## Strain resolution of a hot piezoresistor and its response to design changes

An n-type silicon carbide strain gauge is held at $T =$ 600 K and read out in a band from $f_1 =$ 1 Hz to $f_2 =$ 1000 Hz. Which changes of its operation or shape improve the smallest strain it resolves, and by how much?

### The noise-equivalent strain

The gauge is a uniform ohmic resistor $R$ with $N_c$ carriers. A noiseless source drives a constant current $I$ through it, so that the dc voltage is $V = IR$ and the dissipated power is $P = V^2/R$. The amplifier is noiseless, and an ideal filter passes the band $0 < f_1 < f_2$. Spectral densities are one-sided, and $G > 0$ denotes the magnitude of the gauge factor.

A small strain $\varepsilon(t)$ with frequencies inside the band changes the voltage by an amount of magnitude $VG|\varepsilon|$. Two independent sources add noise: classical Johnson noise, and resistance fluctuations that follow Hooge's relation $S_R/R^2 = \alpha_H/(N_c f)$. At constant current the voltage noise is therefore

$$S_V(f) = 4k_BTR + \frac{\alpha_H V^2}{N_c f}.$$

The resolution $\varepsilon_{\min}$ is defined as the rms strain whose rms signal equals the rms noise in the band. Integrating $S_V$ from $f_1$ to $f_2$, dividing by $V^2G^2$ and inserting $V^2 = PR$ gives

$$\varepsilon_{\min} = \frac{1}{G}\sqrt{H + J},\qquad H = \frac{\alpha_H}{N_c}\ln\frac{f_2}{f_1},\qquad J = \frac{4k_BT(f_2-f_1)}{P}.$$

The resistance has cancelled: at fixed $G$, $N_c$, $\alpha_H$, $T$, $P$ and band, $\varepsilon_{\min}$ does not depend on $R$.

### The reference gauge

The gauge is a model. Its length is $L =$ 100 µm, its width 10 µm and its thickness 1 µm, and it dissipates $P =$ 1 mW. The assumed material parameters are an electron density of 10¹⁸ cm⁻³, a gauge factor of magnitude $G =$ 20 and a Hooge parameter $\alpha_H =$ 10⁻⁵. Then

- the carrier number is $N_c =$ 1.00 × 10⁹,
- the Hooge term is $H =$ 6.91 × 10⁻¹⁴,
- the Johnson term is $J =$ 3.31 × 10⁻¹⁴,
- the resolution is $\varepsilon_{\min} =$ 1.60 × 10⁻⁸.

The share of the Hooge term in the noise variance is $w = H/(H+J) =$ 0.676.

### The question

Each change below starts from the reference gauge. Quantities not mentioned keep their values, except those that must follow from the change. In particular, $G$, $\alpha_H$ and the electron density stay fixed, conduction stays ohmic, and the gauge temperature is held at its stated value even when the power changes.

1. The gauge is cooled to 300 K at the same power.
2. The lower band edge is moved down to 0.1 Hz.
3. The upper band edge is moved up to 10000 Hz.
4. The electron mobility is halved, and the current is reset to keep the power.
5. The length is halved, and the current is reset to keep the power.
6. The length is halved, and the current is reset to keep the dc voltage.

Does $\varepsilon_{\min}$ rise or fall, and by what factor?

### Prediction by reasoning

Let a change multiply $H$ by $x_H$ and $J$ by $x_J$. With $G$ fixed, the new resolution $\varepsilon'_{\min}$ obeys

$$\frac{\varepsilon'_{\min}}{\varepsilon_{\min}} = \sqrt{w\,x_H + (1-w)\,x_J}.$$

The radicand is a weighted mean of $x_H$ and $x_J$, so it lies between them. If neither factor exceeds 1 and at least one is below 1, the resolvable strain falls. If neither is below 1 and at least one exceeds 1, it rises. The share $w$ is needed for the sign when the factors lie on opposite sides of 1.

**Change 1: fall.** Temperature enters through $J$ alone, which is halved. The Hooge term stays, so the ratio lies between $1/\sqrt2$ and 1. Doubling the power at the original temperature would have the same effect, because $J$ depends on $T/P$.

**Change 2: rise.** The band grows from three decades to four, which gives $x_H = 4/3$. Its width in hertz grows by the factor 1.0009. The added noise is thus mainly Hooge noise, and the ratio stays below $\sqrt{4/3}$.

**Change 3: rise.** The band again grows from three decades to four, with the same $x_H = 4/3$. Now, however, its width in hertz grows by the factor 10.01. One added decade costs more at the upper edge than at the lower one, because the Johnson term counts hertz and the Hooge term counts decades.

**Change 4: no effect.** Halving the mobility doubles $R$. Neither $N_c$ nor $P$ changes, so $x_H = x_J = 1$.

**Change 5: rise.** Half the length contains half the carriers, so $x_H = 2$. The power is kept, so $x_J = 1$. The ratio lies between 1 and $\sqrt2$.

**Change 6: the sign depends on $w$.** Half the carriers again give $x_H = 2$. But $R$ is also halved, so at the same voltage the power doubles and $x_J = 1/2$. The resolvable strain rises if

$$2w + \frac{1-w}{2} > 1, \qquad\text{that is, if}\qquad w > \frac13 .$$

The reference gauge has $w =$ 0.676, which is above this threshold. The loss of carriers outweighs the gain in power, and $\varepsilon_{\min}$ rises. It rises less than in change 5, since the Johnson term now shrinks.

### Calculation

Inserting the factors and the share $w$ gives the following values.

| Change | $x_H$ | $x_J$ | $\varepsilon'_{\min}/\varepsilon_{\min}$ | Change in % | $\varepsilon'_{\min}$ |
|---|---|---|---|---|---|
| 1. Cooling | 1 | 1/2 | 0.915 | -8.5 | 1.46 × 10⁻⁸ |
| 2. Lower $f_1$ | 4/3 | 1.0009 | 1.11 | 10.7 | 1.77 × 10⁻⁸ |
| 3. Higher $f_2$ | 4/3 | 10.01 | 2.04 | 103.6 | 3.25 × 10⁻⁸ |
| 4. Half mobility, same $P$ | 1 | 1 | 1 | 0 | 1.60 × 10⁻⁸ |
| 5. Half length, same $P$ | 2 | 1 | 1.29 | 29.5 | 2.07 × 10⁻⁸ |
| 6. Half length, same $V$ | 2 | 1/2 | 1.23 | 23.0 | 1.97 × 10⁻⁸ |

The signs agree with the predictions. Of the six changes, raising the upper band edge degrades the resolution most, and cooling is the one that improves it.

### The best length at fixed voltage

Change 6 shows two opposing effects of length, so one can ask which length balances them. Let the length become $\lambda L$ at fixed voltage and cross-section. Then $N_c \propto \lambda$ and $P \propto 1/\lambda$, and

$$\left(\frac{\varepsilon'_{\min}}{\varepsilon_{\min}}\right)^2 = \frac{w}{\lambda} + (1-w)\lambda .$$

The derivative $-w/\lambda^2 + (1-w)$ vanishes at

$$\lambda_* = \sqrt{\frac{w}{1-w}} = \sqrt{\frac HJ}.$$

The second derivative $2w/\lambda^3$ is positive for all $\lambda > 0$, so this is the minimum. There the two noise terms are equal, and the ratio is

$$\frac{\varepsilon'_{\min}}{\varepsilon_{\min}} = \sqrt{2\sqrt{w(1-w)}} .$$

For the reference gauge $\lambda_* =$ 1.44, which corresponds to a length of 144 µm. The resolvable strain falls to 0.967 times its reference value. The reference gauge is thus shorter than the best length at its voltage, and halving it moves it further away. At fixed power there is no such optimum: $J$ is then independent of length, $H$ falls as $1/\lambda$, and each lengthening lowers $\varepsilon_{\min}$.

How does the resolvable strain depend on the gauge length when either the voltage or the power is kept at its reference value? The plot shows its ratio to the value of the reference gauge, with the cross-section, the material parameters, the temperature of 600 K and the band from 1 Hz to 1000 Hz held fixed. At fixed voltage the curve has a shallow minimum at 144 µm and returns to the reference value at 209 µm, whereas at fixed power it falls over the whole range.

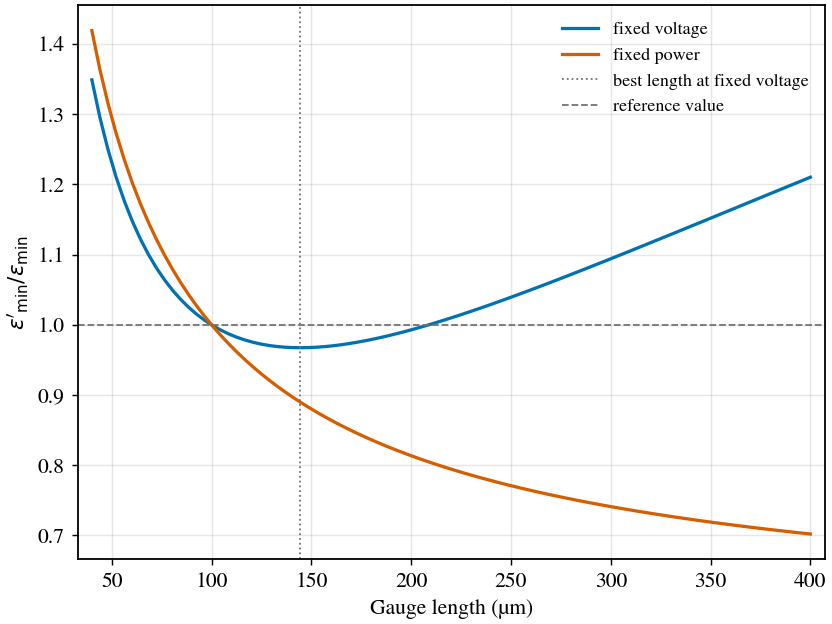

